## Potential profile of a diffuse layer and the double-counted ion

A flat gate-oxide surface at $x=0$ is wetted by an aqueous KCl solution that fills $x>0$. The surface potential is $\psi_0=$ −120 mV relative to the bulk solution, the temperature is 298 K, and the salt concentration is 1 mol m$^{-3}$, which equals 1 mM. Two quantities are wanted: the potential at $x=$ 30 nm, and the apparent surface potential, defined as the amplitude of the exponential tail extrapolated back to $x=0$.

The model and its conventions are as follows.

- The salt is fully dissociated into point ions of charge $+ze$ and $-ze$, with $e>0$ and $z>0$; for KCl, $z=1$.
- $n_0$ is the bulk number density of **each** ion species. With the concentration $c$ in mol m$^{-3}$, $n_0=N_A c$.
- The solution has a uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, with an assumed value $\varepsilon_r=$ 80.
- Each ion species follows a Boltzmann distribution in the mean potential $\psi(x)$, and both $\psi$ and $\psi'$ vanish as $x\to\infty$.

The reduced potential is $y=ze\psi/kT$, with the value $y_0$ at the surface. The charge density in the solution is then

$$
\rho = ze\,n_0\left(e^{-y}-e^{y}\right) = -2ze\,n_0\sinh y .
$$

### A wrong attempt

**The following solution is wrong. Its error is identified further below.**

> The Gouy-Chapman profile is
> $$\tanh\frac{y(x)}{4}=\tanh\frac{y_0}{4}\;e^{-\kappa x},\qquad \kappa^2=\frac{2nz^2e^2}{\varepsilon kT}.$$
> The bulk contains $n_0$ cations and $n_0$ anions per unit volume, so the ion density is $n=2n_0$. Hence
> $$\kappa_w^2=\frac{4n_0z^2e^2}{\varepsilon kT}.$$
> The decay length is $1/\kappa_w=$ 6.87 nm. At $x=$ 30 nm the potential is −1.07 mV.

The subscript $w$ marks quantities that belong to this attempt.

### The symptom: the solution contains too little charge

The charge per unit area in the solution can be found in two ways, and a valid profile must give the same result for both.

**From the field.** Poisson's equation is $\varepsilon\psi''=-\rho$. Integrating it from the surface to the bulk, where $\psi'=0$, gives

$$
Q_{\text{field}}=\varepsilon\,\psi'(0).
$$

Differentiating the attempted profile gives

$$
\frac{y'}{4\cosh^2(y/4)}=-\kappa_w\tanh\frac{y}{4}
\quad\Longrightarrow\quad
y'=-2\kappa_w\sinh\frac{y}{2},
$$

and therefore

$$
Q_{\text{field}}=-\frac{2\varepsilon kT\kappa_w}{ze}\sinh\frac{y_0}{2}.
$$

**From the ions.** The Boltzmann charge density is integrated along the same profile. With $dx=dy/y'$ and $\sinh y=2\sinh(y/2)\cosh(y/2)$,

$$
\int_0^\infty \sinh y\,dx
=\frac{1}{\kappa_w}\int_0^{y_0}\cosh\frac{y}{2}\,dy
=\frac{2}{\kappa_w}\sinh\frac{y_0}{2},
$$

so that

$$
Q_{\text{ions}}=-\frac{4ze\,n_0}{\kappa_w}\sinh\frac{y_0}{2}.
$$

The ratio of the two results is

$$
\frac{Q_{\text{ions}}}{Q_{\text{field}}}
=\frac{2n_0z^2e^2}{\varepsilon kT\,\kappa_w^2}
=\frac12 .
$$

For the stated conditions, the field requires 0.0272 C m$^{-2}$, while the ions supply 0.0136 C m$^{-2}$. Half of the required charge is missing. The ratio does not contain $y_0$, so changing the surface potential cannot remove the contradiction.

### The faulty line

The faulty line is "so the ion density is $n=2n_0$". In the formula $\kappa^2=2nz^2e^2/(\varepsilon kT)$, the symbol $n$ denotes the density of one species. The factor 2 already accounts for both species, as the general sum over ions shows:

$$
\kappa^2=\frac{e^2}{\varepsilon kT}\sum_i n_i z_i^2
=\frac{e^2}{\varepsilon kT}\left(n_0z^2+n_0z^2\right)
=\frac{2n_0z^2e^2}{\varepsilon kT}.
$$

If the total density $n_{\text{tot}}=2n_0$ is used instead, the same quantity reads $\kappa^2=n_{\text{tot}}z^2e^2/(\varepsilon kT)$, without the factor 2. The attempt combined the total density with the formula for the single-species density, and so counted both ions twice.

### The mended derivation

**Equation for the potential.** Inserting the charge density into Poisson's equation and multiplying by $ze/(\varepsilon kT)$ gives

$$
y''=\kappa^2\sinh y,\qquad
\kappa^2=\frac{2n_0z^2e^2}{\varepsilon kT}.
$$

The factor 2 comes from $e^{y}-e^{-y}=2\sinh y$, that is, from adding the contributions of the two species once each.

**First integration.** Multiplying by $y'$ and integrating, with $y$ and $y'$ both zero in the bulk, gives

$$
\frac{(y')^2}{2}=\kappa^2(\cosh y-1)=2\kappa^2\sinh^2\frac{y}{2}.
$$

For $y_0\neq0$ the potential cannot reach zero at a finite distance: there $y'$ would vanish too, and uniqueness of the solution would force $y=0$ everywhere. Thus $y$ keeps its sign and $y'$ does not vanish. Since $y$ tends to zero, $y'$ has the sign opposite to that of $y$, which selects the root

$$
y'=-2\kappa\sinh\frac{y}{2}.
$$

**Second integration.** The variables separate. Because

$$
\frac{d}{dy}\ln\left|\tanh\frac{y}{4}\right|=\frac{1}{2\sinh(y/2)},
$$

integration from the surface to $x$ gives

$$
\boxed{\;\tanh\frac{ze\psi(x)}{4kT}=\tanh\frac{ze\psi_0}{4kT}\;e^{-\kappa x}\;}
$$

The profile holds for either sign of $\psi_0$. Repeating the charge test with $\kappa$ in place of $\kappa_w$ gives $Q_{\text{ions}}/Q_{\text{field}}=1$. Both charges now equal 0.0192 C m$^{-2}$.

**Far field.** Let $\gamma=\tanh(y_0/4)$. Solving for $y$ and expanding the inverse hyperbolic tangent gives

$$
y=4\,\operatorname{artanh}\left(\gamma e^{-\kappa x}\right)
=4\gamma e^{-\kappa x}+\frac43\gamma^3e^{-3\kappa x}+\dots
$$

The first term dominates as $\kappa x\to\infty$, so

$$
\psi(x)\simeq\psi_{\text{app}}\,e^{-\kappa x},
\qquad
\boxed{\;\psi_{\text{app}}=\frac{4kT}{ze}\tanh\frac{ze\psi_0}{4kT}\;}
$$

Since $|\tanh u|<1$ for every finite $u$,

$$
|\psi_{\text{app}}|<\frac{4kT}{ze}.
$$

The bound is approached as $|\psi_0|\to\infty$. For $z=1$ at 298 K it equals 103 mV. The surface potential of −120 mV gives $\psi_{\text{app}}=$ −84.6 mV. Doubling the surface potential to −240 mV changes the apparent value to −101 mV, which still lies within the bound.

The potential at a fixed distance saturates as well. Because $\operatorname{artanh}$ is an increasing function and $|\gamma|<1$,

$$
|\psi(x)|<\frac{4kT}{ze}\operatorname{artanh}\left(e^{-\kappa x}\right),\qquad x>0 .
$$

**Numbers.** The decay length is $1/\kappa=$ 9.71 nm. At $x=$ 30 nm the full profile gives $\psi=$ −3.85 mV. The far-field expression differs from it in magnitude by 0.047 percent.

Extrapolating the exponential tail back to $x=0$ gives the apparent surface potential, as the plot of $|\psi|$ on a logarithmic scale shows for $\psi_0=$ −120 mV, 1 mol m$^{-3}$, 298 K and $\varepsilon_r=$ 80. The mended profile starts above the straight line of the tail and merges with it away from the surface. The wrong profile starts from the same surface potential but falls more steeply, so the gap between the two profiles widens with distance.

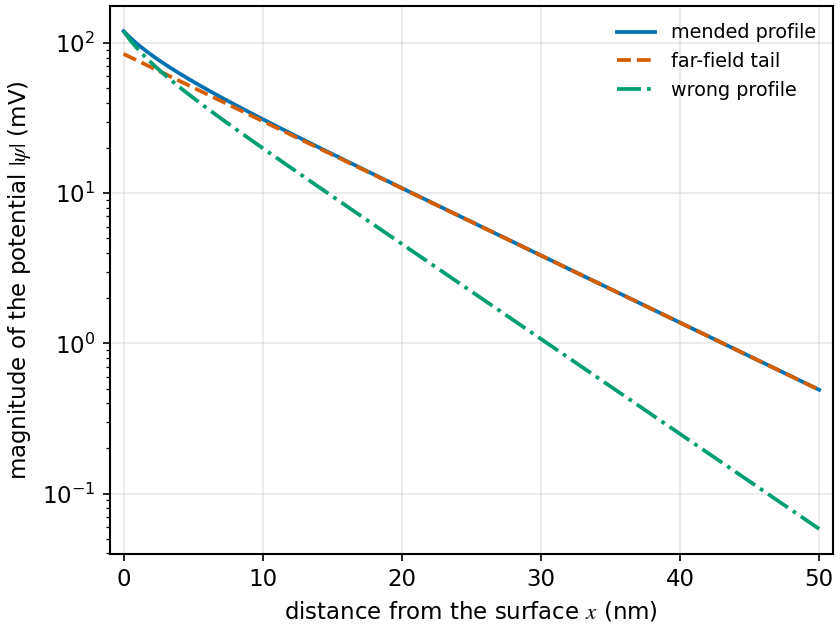

### Size of the error

The slip replaces $\kappa$ by $\kappa_w=\sqrt2\,\kappa$. Its effect differs from one quantity to another.

**Decay length.** The wrong length is smaller by the factor $1/\sqrt2$, a reduction of 29.3 percent.

**Charge inferred from the field.** $Q_{\text{field}}$ is proportional to the decay constant at fixed $\psi_0$, so it is too large by the factor $\sqrt2$, an excess of 41.4 percent.

**Potential profile.** Dividing the wrong profile by the mended one gives

$$
\frac{\tanh(y_w/4)}{\tanh(y/4)}=e^{-(\sqrt2-1)\kappa x}.
$$

In the far field this is also the ratio of the potentials, so the relative error grows with distance:

| $x$ (nm) | mended $\psi$ (mV) | wrong $\psi_w$ (mV) | $\psi_w/\psi$ |
|---:|---:|---:|---:|
| 10 | −31.1 | −20.0 | 0.641 |
| 30 | −3.85 | −1.07 | 0.278 |
| 50 | −0.491 | −0.0581 | 0.118 |

**Apparent surface potential.** The formula for $\psi_{\text{app}}$ does not contain $\kappa$. Calculated from $\psi_0$, it is unaffected by the slip, and a correct value of $\psi_{\text{app}}$ therefore does not confirm the decay constant.

The situation changes when $\psi_{\text{app}}$ is extrapolated from a potential away from the surface. Take the mended value $\psi(d)$ at $d=$ 30 nm. Multiplication by $e^{\kappa d}$ returns −84.6 mV, whereas multiplication by $e^{\kappa_w d}$ returns −304 mV. The latter exceeds the bound $4kT/e$ in magnitude, which exposes the slip a second time.

**Concentration inferred from a decay length.** For a known decay length $\lambda$, the mended formula gives

$$
n_0=\frac{\varepsilon kT}{2z^2e^2\lambda^2}.
$$

The double-counted formula has 4 in place of 2 in the denominator and yields half the salt concentration.